# Total photon noise of a balanced Stokes polarimeter

Deep-ultraviolet light reflected from a photoresist film enters a polarimeter, and a mean of 10000 photons is detected in all channels together. How much noise does the Stokes estimate carry, and does it depend on the polarisation of the light? This guide answers twice, by separate methods. At each **Predict** line, stop and write down your answer before you read on.

## Conventions and premises

The light has the Stokes vector $(S_0,\mathbf s)$ with $\mathbf s=(S_1,S_2,S_3)=S_0\mathbf p$, where $S_0>0$ and $|\mathbf p|\le 1$. Either sign convention for $S_3$ may be used, provided that light and analysers share it.

There are $N$ ideal analysers. Analyser $k$ has a unit vector $\mathbf a_k$ and transmits $\tfrac12(S_0+\mathbf a_k\cdot\mathbf s)$. All channels have the same known exposure and detection efficiency, so the mean count in channel $k$ is
$$\lambda_k=g\,(S_0+\mathbf a_k\cdot\mathbf s),$$
with one calibrated constant $g$, which includes the factor $\tfrac12$.

The counts $y_k$ are independent Poisson variables with means $\lambda_k$. There are no background counts and no readout noise.

The analyser vectors form a spherical 2-design. For unit vectors in three dimensions this means
$$\sum_k\mathbf a_k=0,\qquad \sum_k\mathbf a_k\mathbf a_k^{T}=\frac N3\,\mathbf 1 .$$

The estimate $(\hat S_0,\hat{\mathbf s})$ minimises the unweighted sum of squared residuals,
$$Q(x_0,\mathbf x)=\sum_k\left[y_k-g(x_0+\mathbf a_k\cdot\mathbf x)\right]^2 .$$

**Predict:** does the mean total count depend on the polarisation?

It does not. The first design condition removes the term in $\mathbf s$:
$$n\equiv\sum_k\lambda_k=gNS_0,\qquad\text{so}\qquad \frac1{gN}=\frac{S_0}{n}.$$
Here $n$ is the *mean* total count. The total in a single run is a random number, called $M=\sum_k y_k$ below. The ratio $S_0/n$ is fixed by the calibration, so the estimator needs no prior knowledge of $S_0$.

The claim to be derived is
$$V\equiv\operatorname{Var}\hat S_0+\sum_{i=1}^3\operatorname{Var}\hat S_i=\frac{10\,S_0^2}{n}\qquad\text{for every }\mathbf p .$$

## Route 1: propagate the covariance matrix

### Step 1. Invert the normal equations

Let $B$ be the $N\times4$ matrix whose row $k$ is $(1,\mathbf a_k^T)$. The mean counts are $gB(S_0,\mathbf s)^T$.

**Predict:** what does $B^TB$ look like for a 2-design?

Its upper left element is $N$. Its mixed elements are the components of $\sum_k\mathbf a_k=0$. Its lower block is $\sum_k\mathbf a_k\mathbf a_k^T$. Hence
$$B^TB=N\operatorname{diag}\left(1,\tfrac13,\tfrac13,\tfrac13\right).$$
This matrix is invertible, so the least-squares solution is unique:
$$\begin{pmatrix}\hat S_0\\ \hat{\mathbf s}\end{pmatrix}=\frac1g(B^TB)^{-1}B^T\mathbf y=\frac1{gN}\sum_k y_k\begin{pmatrix}1\\3\mathbf a_k\end{pmatrix}.$$
The factor 3 comes from inverting $\tfrac13$.

### Step 2. Insert the Poisson covariance

The counts are independent and $\operatorname{Var}y_k=\lambda_k$. Propagation through the linear estimator gives
$$C=\frac{S_0^2}{n^2}\sum_k\lambda_k\begin{pmatrix}1&3\mathbf a_k^T\\3\mathbf a_k&9\mathbf a_k\mathbf a_k^T\end{pmatrix},\qquad \lambda_k=\frac nN(1+\mathbf p\cdot\mathbf a_k).$$

Take the blocks in turn. The upper left block contains $\sum_k\lambda_k=n$. The mixed block contains
$$3\sum_k\lambda_k\mathbf a_k=\frac{3n}{N}\sum_k\mathbf a_k\mathbf a_k^T\mathbf p=n\mathbf p .$$
The lower block contains a second moment, which the design fixes, and a third moment, which a 2-design need not fix. Define
$$T(\mathbf p)=\frac1N\sum_k(\mathbf p\cdot\mathbf a_k)\,\mathbf a_k\mathbf a_k^T .$$
Then
$$C=\frac{S_0^2}{n}\begin{pmatrix}1&\mathbf p^T\\ \mathbf p&3\,\mathbf 1+9\,T(\mathbf p)\end{pmatrix}.$$

### Step 3. Take the trace

**Predict:** what is the trace of $T(\mathbf p)$?

Because each $\mathbf a_k$ has unit length,
$$\operatorname{tr}T=\frac1N\sum_k(\mathbf p\cdot\mathbf a_k)|\mathbf a_k|^2=\frac1N\,\mathbf p\cdot\sum_k\mathbf a_k=0 .$$
The total variance is therefore
$$V=\operatorname{tr}C=\frac{S_0^2}{n}(1+9+0)=\frac{10\,S_0^2}{n}.$$
The intensity contributes 1 part and the three polarisation components together contribute 9. The polarisation enters these three variances through the traceless matrix $T$, so it cannot change their sum.

## Route 2: follow the photons one by one

This route uses no covariance matrix of the channels. It first asks what happens when the total count $M$ is known, and then lets $M$ fluctuate.

### Step 1. Find the estimate by completing the square

Collect the data in $M=\sum_ky_k$ and $\mathbf D=\sum_ky_k\mathbf a_k$. The design conditions give
$$\sum_k(x_0+\mathbf a_k\cdot\mathbf x)^2=N\left(x_0^2+\tfrac13|\mathbf x|^2\right).$$
Expanding $Q$ and completing two squares yields
$$Q=Q_{\min}+g^2N\left(x_0-\frac{M}{gN}\right)^2+\frac{g^2N}{3}\left|\mathbf x-\frac{3\mathbf D}{gN}\right|^2,$$
where
$$Q_{\min}=\sum_ky_k^2-\frac{M^2}{N}-\frac{3|\mathbf D|^2}{N}$$
does not depend on $x_0$ or $\mathbf x$. Both squares vanish at
$$\hat S_0=\frac{S_0}{n}M,\qquad \hat{\mathbf s}=\frac{3S_0}{n}\mathbf D .$$

Now label the detected photons $j=1,\dots,M$, and let $\mathbf b_j$ be the analyser vector of the channel that caught photon $j$. Then $\mathbf D=\sum_{j=1}^M\mathbf b_j$. The polarisation estimate is the end point of a walk in which every photon adds a step of length $3S_0/n$.

### Step 2. Fix the total count

For independent Poisson counts, $M$ is Poisson with mean $n$. Dividing the joint probability by that of $M$ gives
$$P(\mathbf y\,|\,M)=\frac{\prod_k e^{-\lambda_k}\lambda_k^{y_k}/y_k!}{e^{-n}n^M/M!}=\frac{M!}{\prod_ky_k!}\prod_k\left(\frac{\lambda_k}{n}\right)^{y_k}.$$
This is a multinomial distribution. Given $M$, the photons therefore choose channels independently, with probabilities
$$q_k=\frac{\lambda_k}{n}=\frac{1+\mathbf p\cdot\mathbf a_k}{N}.$$

**Predict:** what are the mean and the variance of one vector $\mathbf b_j$?

The design conditions give the mean
$$\langle\mathbf b\rangle=\sum_kq_k\mathbf a_k=\frac{\mathbf p}{3}.$$
Since $|\mathbf b|^2=1$ in every channel, the variance summed over components is
$$\left\langle|\mathbf b-\mathbf p/3|^2\right\rangle=1-\frac{|\mathbf p|^2}{9}.$$
For $M$ independent steps, the conditional mean and the conditional total variance are
$$\langle\hat{\mathbf s}\rangle_M=\frac{3S_0}{n}\,M\,\frac{\mathbf p}{3}=\frac Mn\,\mathbf s,$$
$$V_M=\frac{9S_0^2}{n^2}\,M\left(1-\frac{|\mathbf p|^2}{9}\right)=\frac{S_0^2}{n^2}\,M\,(9-|\mathbf p|^2).$$

At a known total, the noise *does* depend on the state, through the degree of polarisation $|\mathbf p|$.

### Step 3. Let the total fluctuate

**Predict:** which further contribution can remove this dependence?

The conditional mean $M\mathbf s/n$ moves along $\mathbf s$ when $M$ fluctuates. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean. With $\langle M\rangle=\operatorname{Var}M=n$,
$$\sum_{i=1}^3\operatorname{Var}\hat S_i=\frac{S_0^2}{n}(9-|\mathbf p|^2)+\frac{S_0^2|\mathbf p|^2}{n}=\frac{9S_0^2}{n}.$$
The terms in $|\mathbf p|^2$ cancel. The intensity estimate adds
$$\operatorname{Var}\hat S_0=\frac{S_0^2}{n^2}\operatorname{Var}M=\frac{S_0^2}{n}.$$
The sum is again $V=10\,S_0^2/n$.

This route also shows why $n$ has to be the mean count. Among runs that happen to have $M=n$ exactly, $\hat S_0$ has no spread, and the total variance is $(9-|\mathbf p|^2)S_0^2/n$. That quantity depends on the state.

## Apply it: the dim reflection

Take the mean of 10000 detected photons. The total root-mean-square noise relative to $S_0$ is
$$\frac{\sqrt V}{S_0}=\sqrt{\frac{10}{n}},$$
which is 3.16 percent. No property of the resist entered this number beyond the mean count.

To see how the noise is split, use four analysers at the corners of a regular tetrahedron:
$$\mathbf a_1=(0,0,1),\quad \mathbf a_2=\left(\tfrac{2\sqrt2}{3},0,-\tfrac13\right),\quad \mathbf a_{3,4}=\left(-\tfrac{\sqrt2}{3},\pm\tfrac{\sqrt6}{3},-\tfrac13\right).$$
Their sum is zero, and the sum of $\mathbf a_k\mathbf a_k^T$ is $\tfrac43\mathbf 1$, so they form a 2-design.

**Predict:** light with $p_3>0$ sends more photons to channel 1. Does this raise or lower the variance of $\hat S_3$?

Route 1 gives
$$\operatorname{Var}\hat S_i=\frac{9S_0^2}{4n}\sum_k(1+\mathbf p\cdot\mathbf a_k)\,a_{ki}^2 .$$
For $i=3$, the squared components are 1 in channel 1 and $\tfrac19$ in the others. The weights $1+\mathbf p\cdot\mathbf a_k$ add up to 4, so the last three add up to $3-p_3$. Thus
$$\operatorname{Var}\hat S_3=\frac{9S_0^2}{4n}\left[1+p_3+\frac{3-p_3}{9}\right]=\frac{S_0^2}{n}(3+2p_3),$$
and the variance rises with $p_3$. For $i=2$, channels 3 and 4 contribute, each with squared component $\tfrac23$:
$$\operatorname{Var}\hat S_2=\frac{S_0^2}{n}\left(3-\sqrt2\,p_1-p_3\right).$$
The three variances add up to $9S_0^2/n$, which leaves
$$\operatorname{Var}\hat S_1=\frac{S_0^2}{n}\left(3+\sqrt2\,p_1-p_3\right).$$

How can the noise of one component depend on the state while the sum does not? The plot shows the tetrahedron's variances against $p_3$ at a fixed mean count $n$, with those of $\hat S_1$ and $\hat S_2$ added together so that $p_1$ cancels. As $p_3$ grows, $\hat S_3$ gains exactly the variance that the other two lose, and the sum stays at $9S_0^2/n$.

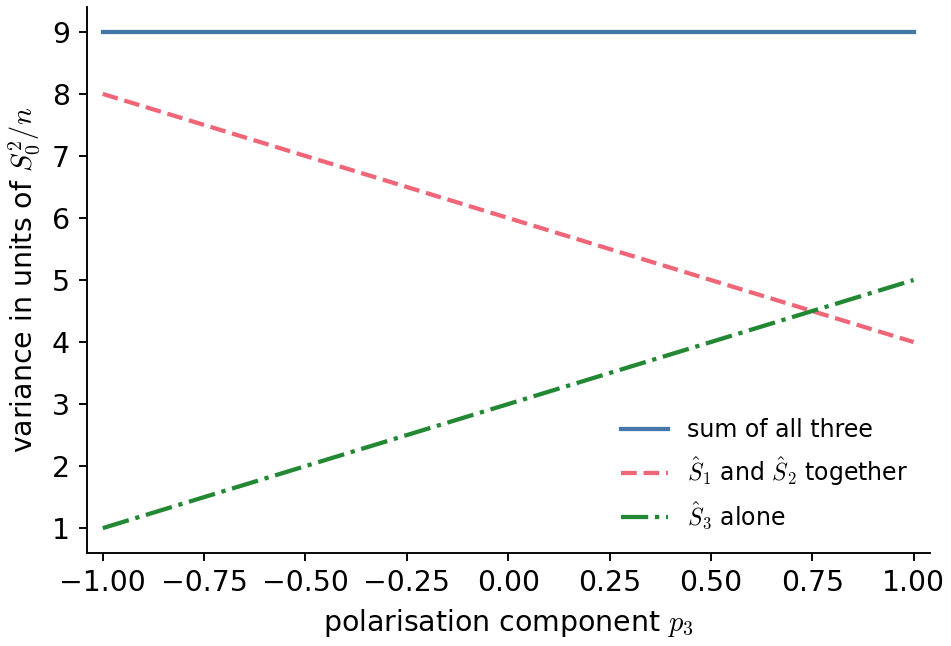

Compare this with six analysers along the positive and negative coordinate axes. They also form a 2-design. Each $\mathbf a_k$ has a partner $-\mathbf a_k$, whose contribution to $T$ has the opposite sign. Hence $T=0$, and each polarisation component has variance $3S_0^2/n$ in every state.

For a model reflection, let the assumed polarisation vector have the components $p_1$ = 0.48, $p_2$ = 0.36 and $p_3$ = −0.8. It has unit length, so the light is fully polarised. Both instruments detect the same mean total $n$.

| Estimate | Tetrahedron: variance in units of $S_0^2/n$ | Tetrahedron: standard deviation in percent of $S_0$ | Six analysers: variance in units of $S_0^2/n$ |
|---|---|---|---|
| $\hat S_0$ | 1 | 1 | 1 |
| $\hat S_1$ | 4.48 | 2.12 | 3 |
| $\hat S_2$ | 3.12 | 1.77 | 3 |
| $\hat S_3$ | 1.40 | 1.18 | 3 |
| Total | 10 | 3.16 | 10 |

The standard deviations combine in quadrature; the variances add. The split differs between the instruments, while the total agrees.

**Predict:** how many photons are needed for a total root-mean-square noise of 1 percent of $S_0$?

Solve $\sqrt{10/n}=\varepsilon$ for the mean count: $n=10/\varepsilon^2$. The requirement is 1.00 × 10⁵ photons, which is 10 times the mean count of the dim reflection. It holds for every polarisation, so the exposure can be planned from the expected count rate before the polarisation is known.

## What each route assumes

**Both routes** assume ideal analysers with unit vectors, equal and known exposure in all channels, the two design conditions, an unweighted linear least-squares fit, and no noise other than photon counting. The estimate is not constrained to $|\hat{\mathbf s}|\le\hat S_0$, since such a constraint would make it nonlinear.

**Route 1** uses the means and covariances of the counts. It needs uncorrelated channels whose variances equal their means, and it does not use the rest of the Poisson distribution. It delivers the full covariance matrix, and with it the split among the components.

**Route 2** uses the full Poisson law to turn a known total into independent channel choices. It then needs $\operatorname{Var}M=\langle M\rangle=n$. It delivers the noise at a known total, and it shows that the fluctuation of the total restores independence of the state.